\section*{Premises and conventions}

I derive the spin operator that describes the coupling of a nuclear quadrupole moment to an electric field gradient, and from it the line positions in a strong magnetic field. I use SI units, with $e>0$ the elementary charge. The nuclear angular momentum is $\hbar\mathbf I$, so $I_x,I_y,I_z$ are dimensionless, and $I_\pm=I_x\pm iI_y$. States and Clebsch--Gordan coefficients follow the Condon--Shortley phases, and $\{A,B\}=AB+BA$. My premises are these.

\begin{enumerate}
\item The nuclear charge is carried by $N_p$ point protons at positions $\mathbf r_p$, measured from the nuclear centre of mass, which is at rest at the origin.
\item The nucleus occupies one level of spin $I$ and definite parity, with states $|I,m\rangle$, $m=-I,\dots,I$. I treat the electrostatic coupling to first order with respect to the other nuclear levels, which means that I project it onto these $2I+1$ states.
\item The surroundings produce a static classical potential $V(\mathbf r)$. Its sources lie outside the nucleus, so $\nabla^2V=0$ over the nuclear volume.
\item I keep the Taylor series of $V$ about the origin through second order in the nuclear coordinates.
\end{enumerate}

\section*{Isolating the rank-2 term}

The electrostatic energy is $e\sum_pV(\mathbf r_p)$. With Cartesian coordinates $x_{pi}$ of proton $p$, premise 4 turns it into
\begin{equation}
H_{\rm el}=N_p\,eV(0)+e\sum_iV_i\sum_px_{pi}
+\frac e2\sum_{ij}V_{ij}\sum_px_{pi}x_{pj},
\label{eq:taylor}
\end{equation}
where $V_i=\partial V/\partial x_i$ and $V_{ij}=\partial^2V/\partial x_i\partial x_j$ are evaluated at the origin. I call $V_{ij}$ the field gradient tensor; in this sign convention it equals $-\partial E_i/\partial x_j$, with $\mathbf E$ the electric field. It is symmetric because the derivatives commute, and traceless by premise 3.

The first term of \eqref{eq:taylor} shifts all $2I+1$ states equally, and I drop it. The second contains the electric dipole operator, which is odd under inversion. All states of the level have the same parity, so its matrix elements between them vanish.

In the third term I may subtract any multiple of $\delta_{ij}$ from $x_{pi}x_{pj}$, because $\sum_{ij}V_{ij}\delta_{ij}=0$. Subtracting $r_p^2\delta_{ij}/3$ makes the nuclear factor traceless as well:
\begin{equation}
H_Q=\frac e6\sum_{ij}V_{ij}\hat Q_{ij},\qquad
\hat Q_{ij}=\sum_p\left(3x_{pi}x_{pj}-r_p^2\delta_{ij}\right).
\label{eq:HQ}
\end{equation}
The $V_{ij}$ are numbers fixed by the surroundings. The remaining task is to find the matrix of the operators $\hat Q_{ij}$ within the level.

\section*{Spherical components}

The operator $\mathbf I$ generates rotations of the whole nucleus, so any nuclear vector operator $\mathbf a$ obeys $[I_k,a_i]=i\sum_l\epsilon_{kil}a_l$. This holds for each $\mathbf r_p$ and for $\mathbf I$ itself. By the product rule for commutators, a symmetric traceless tensor $A_{ij}$ built from products of two components of such a vector obeys
\begin{equation}
[I_k,A_{ij}]=i\sum_l\left(\epsilon_{kil}A_{lj}+\epsilon_{kjl}A_{il}\right).
\label{eq:cartcomm}
\end{equation}
Such a tensor has five independent components, which I combine as
\begin{equation}
\begin{aligned}
A_0&=A_{zz},\\
A_{\pm1}&=\mp\sqrt{\tfrac23}\,\left(A_{xz}\pm iA_{yz}\right),\\
A_{\pm2}&=\tfrac1{\sqrt6}\left(A_{xx}-A_{yy}\pm2iA_{xy}\right).
\end{aligned}
\label{eq:sph}
\end{equation}
Together with the zero trace, these relations can be solved for all the $A_{ij}$, so the two sets carry the same information.

Equation \eqref{eq:cartcomm} gives $[I_x,A_{zz}]=-2iA_{yz}$ and $[I_y,A_{zz}]=2iA_{xz}$. Hence $[I_+,A_0]=-2(A_{xz}+iA_{yz})=\sqrt6\,A_1$. The same substitution for the other components gives
\begin{equation}
[I_z,A_q]=qA_q,\qquad
[I_\pm,A_q]=\sqrt{6-q(q\pm1)}\;A_{q\pm1}.
\label{eq:racah}
\end{equation}
These are the defining relations of an irreducible tensor operator of rank 2, which is the condition for using the Wigner--Eckart theorem.

\section*{The Wigner--Eckart replacement}

For an operator obeying \eqref{eq:racah}, the theorem states that within one level
\begin{equation}
\langle I,m'|A_q|I,m\rangle=\langle I\,m;2\,q|I\,m'\rangle\;\rho(A).
\label{eq:WE}
\end{equation}
The first factor on the right is a Clebsch--Gordan coefficient and is the same for every rank-2 operator. The reduced matrix element $\rho(A)$, into which I absorb any normalisation factor that depends on $I$, is independent of $m$, $m'$ and $q$.

The coefficient vanishes unless $I$, $2$ and $I$ satisfy the triangle rule, which here reads $2I\ge2$. For $I=0$ and $I=1/2$ every matrix element of $\hat Q_{ij}$ within the level is therefore zero:
\begin{equation}
H_Q=0\qquad\text{for }I<1.
\label{eq:small}
\end{equation}
From here on I take $I\ge1$.

I now build a second symmetric traceless tensor, this time from the spin components:
\begin{equation}
S_{ij}=\tfrac32\{I_i,I_j\}-\delta_{ij}\,I(I+1).
\label{eq:S}
\end{equation}
The anticommutator makes it symmetric, and its trace is $3\mathbf I^2-3I(I+1)=0$ within the level. It obeys \eqref{eq:cartcomm}, and its spherical components \eqref{eq:sph} are
\begin{equation}
S_0=3I_z^2-I(I+1),\quad
S_{\pm1}=\mp\sqrt{\tfrac32}\,\{I_z,I_\pm\},\quad
S_{\pm2}=\sqrt{\tfrac32}\,I_\pm^2 .
\label{eq:Sq}
\end{equation}
In the state with $m=I$,
\begin{equation}
\langle I,I|S_0|I,I\rangle=3I^2-I(I+1)=I(2I-1).
\label{eq:stretch}
\end{equation}
This is nonzero for $I\ge1$, so $\rho(S)\ne0$. I can then write \eqref{eq:WE} once for $\hat Q_q$ and once for $S_q$ and eliminate the Clebsch--Gordan coefficient. Every matrix element of $\hat Q_q$ equals the corresponding element of $S_q$ times one constant, $\kappa=\rho(\hat Q)/\rho(S)$. Since \eqref{eq:sph} is linear and invertible, the Cartesian components obey $\hat Q_{ij}=\kappa S_{ij}$ within the level.

One matrix element fixes $\kappa$. I define the nuclear quadrupole moment, which has the dimension of an area, by
\begin{equation}
Q=\langle I,I|\hat Q_{zz}|I,I\rangle
=\Big\langle I,I\Big|\sum_p\left(3z_p^2-r_p^2\right)\Big|I,I\Big\rangle .
\label{eq:Qdef}
\end{equation}
Comparison with \eqref{eq:stretch} gives $Q=\kappa I(2I-1)$, and so
\begin{equation}
\hat Q_{ij}=\frac{Q}{I(2I-1)}\,S_{ij}.
\label{eq:equiv}
\end{equation}
I insert this into \eqref{eq:HQ}. The $\delta_{ij}$ term of $S_{ij}$ drops out because $V_{ij}$ is traceless. The two orderings in the anticommutator contribute equally because $V_{ij}$ is symmetric. Thus $\sum_{ij}V_{ij}S_{ij}=3\sum_{ij}V_{ij}I_iI_j$, and
\begin{equation}
H_Q=\frac{eQ}{2I(2I-1)}\sum_{ij}V_{ij}\,I_iI_j .
\label{eq:cart}
\end{equation}
The sum is a full contraction of two tensors, so it has this form in every Cartesian frame. The structure of the nucleus enters through the two numbers $I$ and $Q$.

\section*{Principal axes}

A real symmetric tensor is diagonal in a suitable orthonormal frame. For a nonzero field gradient I choose right-handed principal axes $X,Y,Z$ and define the asymmetry parameter $\eta$ by
\begin{equation}
|V_{ZZ}|\ge|V_{YY}|\ge|V_{XX}|,\qquad
\eta=\frac{V_{XX}-V_{YY}}{V_{ZZ}} .
\label{eq:eta}
\end{equation}
Combining the definition of $\eta$ with $V_{XX}+V_{YY}=-V_{ZZ}$, I get
\begin{equation}
V_{XX}=-\tfrac12(1-\eta)V_{ZZ},\qquad
V_{YY}=-\tfrac12(1+\eta)V_{ZZ}.
\label{eq:pv}
\end{equation}
The ordering in \eqref{eq:eta} becomes $2\ge|1+\eta|\ge|1-\eta|$, which means $0\le\eta\le1$. In this frame the sum in \eqref{eq:cart} has three terms:
\begin{equation}
V_{XX}I_X^2+V_{YY}I_Y^2+V_{ZZ}I_Z^2
=\frac{V_{ZZ}}2\left[2I_Z^2-I_X^2-I_Y^2+\eta\left(I_X^2-I_Y^2\right)\right].
\end{equation}
With $I_X^2+I_Y^2=I(I+1)-I_Z^2$ I arrive at the quadrupolar spin Hamiltonian, valid under premises 1 to 4 for $I\ge1$:
\begin{equation}
\boxed{H_Q=\frac{eQV_{ZZ}}{4I(2I-1)}
\left[3I_Z^2-I(I+1)+\eta\left(I_X^2-I_Y^2\right)\right].}
\label{eq:main}
\end{equation}
I define the coupling constant and the quadrupole frequency as
\begin{equation}
C_Q=\frac{eQV_{ZZ}}h,\qquad \nu_Q=\frac{3C_Q}{2I(2I-1)} .
\label{eq:CQ}
\end{equation}
Both are ordinary frequencies and carry the sign of $QV_{ZZ}$. The prefactor in \eqref{eq:main} is then $h\nu_Q/6$.

\section*{Cubic sites}

The potential, and with it $V_{ij}$, is invariant under the point group of the nuclear site. Each of the five cubic point groups contains twofold rotations about three perpendicular axes, which I take as $x,y,z$, and a threefold rotation about their body diagonal.

The twofold rotation about $z$ reverses $x$ and $y$, and so reverses the signs of $V_{xz}$ and $V_{yz}$. Invariance forces both to vanish. The twofold rotation about $x$ removes $V_{xy}$ in the same way. The threefold rotation permutes the axes cyclically, so $V_{xx}=V_{yy}=V_{zz}$. Three equal numbers with zero sum are each zero. The whole tensor vanishes, and \eqref{eq:cart} gives
\begin{equation}
H_Q=0\qquad\text{at a cubic site, for any }I.
\label{eq:cubic}
\end{equation}

\section*{Line positions at high field}

I add a static magnetic field $B$ along the laboratory axis $z$ and take no other spin interaction into account:
\begin{equation}
H=-h\nu_LI_z+H_Q,\qquad \nu_L=\frac{\gamma B}{2\pi}.
\label{eq:total}
\end{equation}
I take the gyromagnetic ratio $\gamma$ positive. My high-field premise is that all matrix elements of $H_Q$ are small compared with $h\nu_L$. The Zeeman levels are nondegenerate, so nondegenerate perturbation theory in the eigenstates of $I_z$ applies.

Let $\beta$ be the polar angle of the field from $Z$, and $\alpha$ its azimuth measured from $X$ towards $Y$. In the principal frame I choose the laboratory axes as
\begin{equation}
\begin{aligned}
\mathbf e_x&=(\cos\beta\cos\alpha,\ \cos\beta\sin\alpha,\ -\sin\beta),\\
\mathbf e_y&=(-\sin\alpha,\ \cos\alpha,\ 0),\\
\mathbf e_z&=(\sin\beta\cos\alpha,\ \sin\beta\sin\alpha,\ \cos\beta).
\end{aligned}
\label{eq:axes}
\end{equation}
I write \eqref{eq:cart} in this frame, substitute $I_x=(I_++I_-)/2$ and $I_y=(I_+-I_-)/2i$, and use $V_{xx}+V_{yy}=-V_{zz}$. Sorted by the change they produce in $m$, the terms are
\begin{equation}
\begin{aligned}
H_Q=\frac{h\nu_Q}6\Big[&f\left(3I_z^2-I(I+1)\right)
+w_1\{I_z,I_+\}+w_1^*\{I_z,I_-\}\\
&+w_2I_+^2+w_2^*I_-^2\Big],
\end{aligned}
\label{eq:lab}
\end{equation}
with the dimensionless coefficients
\begin{equation}
f=\frac{V_{zz}}{V_{ZZ}},\qquad
w_1=\frac{V_{xz}-iV_{yz}}{V_{ZZ}},\qquad
w_2=\frac{V_{xx}-V_{yy}-2iV_{xy}}{2V_{ZZ}} .
\label{eq:coef}
\end{equation}
Each laboratory component is the tensor contracted with two of the unit vectors \eqref{eq:axes}. For the component along the field,
\begin{equation}
V_{zz}=\left(V_{XX}\cos^2\alpha+V_{YY}\sin^2\alpha\right)\sin^2\beta+V_{ZZ}\cos^2\beta .
\end{equation}
By \eqref{eq:pv} the bracket equals $-\tfrac12V_{ZZ}(1-\eta\cos2\alpha)$, so
\begin{equation}
f=\tfrac12\left(3\cos^2\beta-1+\eta\sin^2\beta\cos2\alpha\right).
\label{eq:f}
\end{equation}
The other contractions give
\begin{equation}
\begin{aligned}
w_1&=-\tfrac12\sin\beta\left[(3-\eta\cos2\alpha)\cos\beta-i\eta\sin2\alpha\right],\\
w_2&=\tfrac34\sin^2\beta+\tfrac14\eta\left(1+\cos^2\beta\right)\cos2\alpha
+\tfrac i2\eta\cos\beta\sin2\alpha .
\end{aligned}
\label{eq:w}
\end{equation}

The terms in $w_1$ and $w_2$ change $m$ by one and two units and have no diagonal elements. To first order the energies are therefore
\begin{equation}
\frac{E_m}h=-\nu_Lm+\frac{\nu_Qf}6\left[3m^2-I(I+1)\right].
\label{eq:E1}
\end{equation}
A weak radio-frequency field along $x$ couples through $I_x$. Between the unperturbed states it connects $m$ with $m-1$, for $m=-I+1,\dots,I$, with a strength proportional to
\begin{equation}
P_m=|\langle I,m|I_+|I,m-1\rangle|^2=I(I+1)-m(m-1).
\label{eq:P}
\end{equation}
Since $(m-1)^2-m^2=-(2m-1)$, these $2I$ lines lie at
\begin{equation}
\nu_m=\frac{E_{m-1}-E_m}h=\nu_L-\left(m-\tfrac12\right)\nu_Qf .
\label{eq:lines}
\end{equation}
The frequency is linear in $m$, so to first order adjacent lines have the common signed spacing
\begin{equation}
\boxed{\Delta=\nu_{m-1}-\nu_m
=\frac{\nu_Q}2\left(3\cos^2\beta-1+\eta\sin^2\beta\cos2\alpha\right).}
\label{eq:spacing}
\end{equation}
For half-integer $I$ the central line, $m=1/2$, has no first-order shift. The substitution $m\to1-m$ reverses $m-\tfrac12$ and leaves $P_m$ unchanged. The first-order pattern of positions and strengths is thus symmetric about $\nu_L$, and it is the same for either sign of $C_Q$.

\section*{Second order for spin 3/2}

To find the leading correction to \eqref{eq:lines} for $I=3/2$, I need the off-diagonal elements of \eqref{eq:lab}. Labelling the states by $m$, the nonzero elements of the raising terms are
\begin{equation}
\begin{aligned}
\langle\tfrac32|\{I_z,I_+\}|\tfrac12\rangle
&=-\langle-\tfrac12|\{I_z,I_+\}|-\tfrac32\rangle=2\sqrt3,\\
\langle\tfrac32|I_+^2|-\tfrac12\rangle
&=\langle\tfrac12|I_+^2|-\tfrac32\rangle=2\sqrt3 .
\end{aligned}
\end{equation}
Each pair coupled through $w_k$ therefore has a squared matrix element $h^2\nu_Q^2|w_k|^2/3$. In the second-order shift of level $m$, the term from level $m'$ is divided by the Zeeman energy difference $h\nu_L(m'-m)$. With $\lambda=\nu_Q^2/(3\nu_L)$ I obtain
\begin{equation}
\begin{aligned}
E^{(2)}_{\pm3/2}/h&=\mp\lambda\left(|w_1|^2+\tfrac12|w_2|^2\right),\\
E^{(2)}_{\pm1/2}/h&=\pm\lambda\left(|w_1|^2-\tfrac12|w_2|^2\right).
\end{aligned}
\end{equation}
Differences of adjacent levels give the line shifts
\begin{equation}
\nu^{(2)}_{1/2}=\lambda\left(|w_2|^2-2|w_1|^2\right),\qquad
\nu^{(2)}_{3/2}=\nu^{(2)}_{-1/2}=2\lambda|w_1|^2 .
\label{eq:second}
\end{equation}
The two outer lines move by the same amount, so their separation remains $2|\Delta|$ through second order.

\section*{Numerical illustration: a model sodium site in an oxide}

I take a model of a $^{23}$Na ion at one site of fixed orientation in a gate oxide. All its parameters are assumed, and the results belong to the model. The nucleus has an assumed spin $I=1.5$, an assumed moment $Q=10$~fm$^2$ and an assumed Larmor frequency $\nu_L=100$~MHz. The entire field gradient comes from six point charges, each of assumed value $q_0=-2\,e$, which stand for oxygen neighbours. They sit in pairs on three perpendicular axes, at assumed distances $d_X=0.23$~nm, $d_Y=0.22$~nm and $d_Z=0.26$~nm on either side of the nucleus.

Differentiating the Coulomb potential twice, I find that a charge at distance $d$ in the direction of the unit vector $\mathbf n$ contributes $q_0(3n_in_j-\delta_{ij})/(4\pi\varepsilon_0d^3)$ to $V_{ij}$. For charges on the axes the off-diagonal elements vanish, and the six contributions add to
\begin{equation}
V_{kk}=\frac{2q_0}{4\pi\varepsilon_0}
\left(\frac3{d_k^3}-\frac1{d_X^3}-\frac1{d_Y^3}-\frac1{d_Z^3}\right),
\qquad k=X,Y,Z.
\label{eq:pc}
\end{equation}
Three equal distances make the site cubic and the bracket zero, in agreement with \eqref{eq:cubic}. The assumed distances give $V_{XX}=-78.2$, $V_{YY}=-280.8$ and $V_{ZZ}=358.9$, all in V/nm$^2$, which satisfy the ordering in \eqref{eq:eta}. Equations \eqref{eq:eta} and \eqref{eq:CQ} then yield $\eta=0.564$, $C_Q=868$~kHz and $\nu_Q=C_Q/2=434$~kHz. The ratio $\nu_L/\nu_Q=230$ meets the high-field premise.

I place the field at $\beta=30^\circ$ and $\alpha=20^\circ$. Equations \eqref{eq:f} and \eqref{eq:w} give $f=0.679$, $|w_1|^2=0.317$ and $|w_2|^2=0.167$, and the scale of the second-order shifts is $\lambda=628$~Hz. By \eqref{eq:P} the three lines have strengths in the ratio $3:4:3$.

As a check I diagonalise the $4\times4$ matrix of \eqref{eq:total} numerically in the principal frame, with $I_z=\mathbf e_z\cdot\mathbf I$ and with $H_Q$ taken from \eqref{eq:cart} and \eqref{eq:pc}. The table lists the offsets $\nu_m-\nu_L$ in kHz, from \eqref{eq:lines}, from \eqref{eq:lines} with \eqref{eq:second} added, and from the eigenvalues.

\begin{center}
\begin{tabular}{lrrr}
\hline
Transition & First order & Through second order & Diagonalisation\\
\hline
$3/2\leftrightarrow1/2$ & $-294.655$ & $-294.257$ & $-294.255$\\
$1/2\leftrightarrow-1/2$ & $0$ & $-0.294$ & $-0.294$\\
$-1/2\leftrightarrow-3/2$ & $294.655$ & $295.053$ & $295.052$\\
\hline
\end{tabular}
\end{center}

The last two columns differ by at most $1.3$~Hz. Half the separation of the outer lines from the diagonalisation is $294.654$~kHz, and the spacing formula \eqref{eq:spacing} gives $\Delta=294.655$~kHz for the model site.

The two outer lines cross near $\beta=62.0^\circ$, where the spacing \eqref{eq:spacing} vanishes, while the central line stays at $\nu_L$ on the scale of the figure. I plot the three offsets from the diagonalisation against $\beta$, holding $\alpha=20^\circ$, $\eta=0.564$, $\nu_Q=434$~kHz and $\nu_L=100$~MHz fixed. For comparison I add $\Delta$ for an axial gradient, $\eta=0$, with the same $\nu_Q$, which passes through zero earlier, at $\beta=54.7^\circ$.

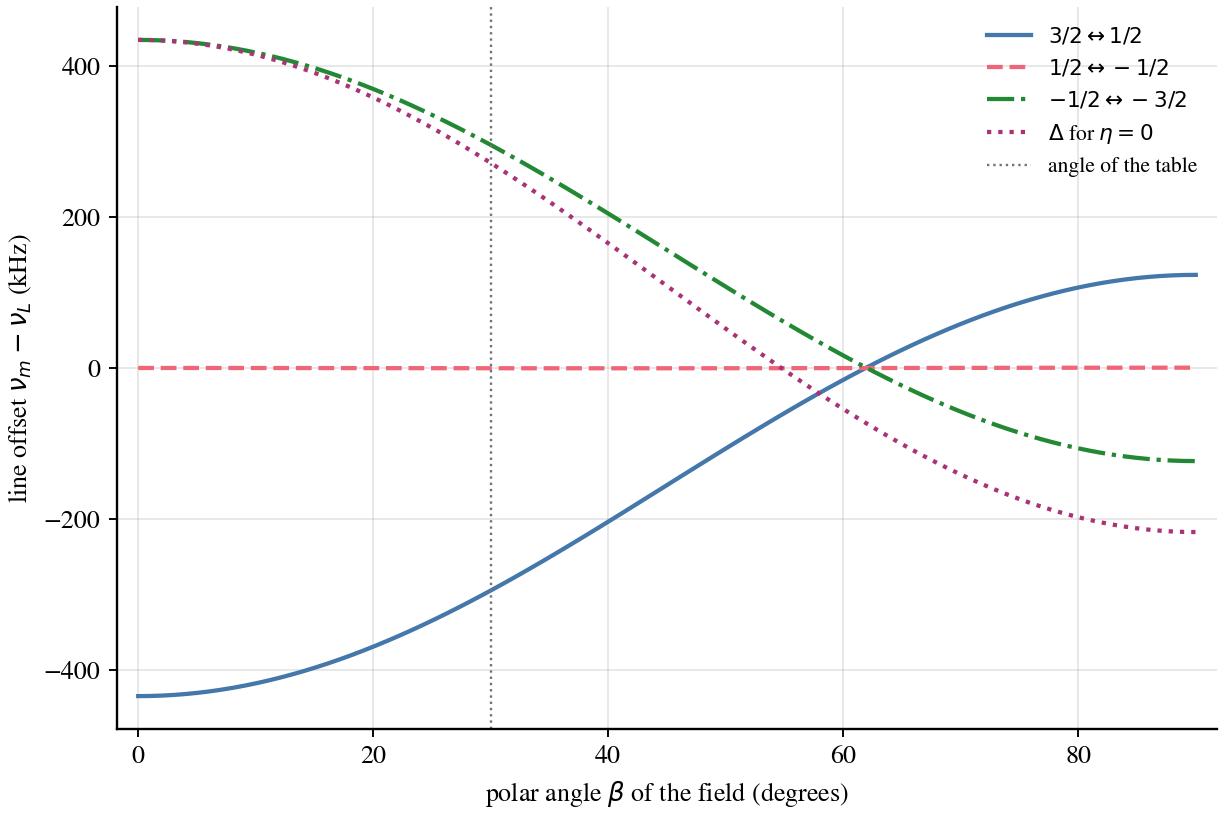

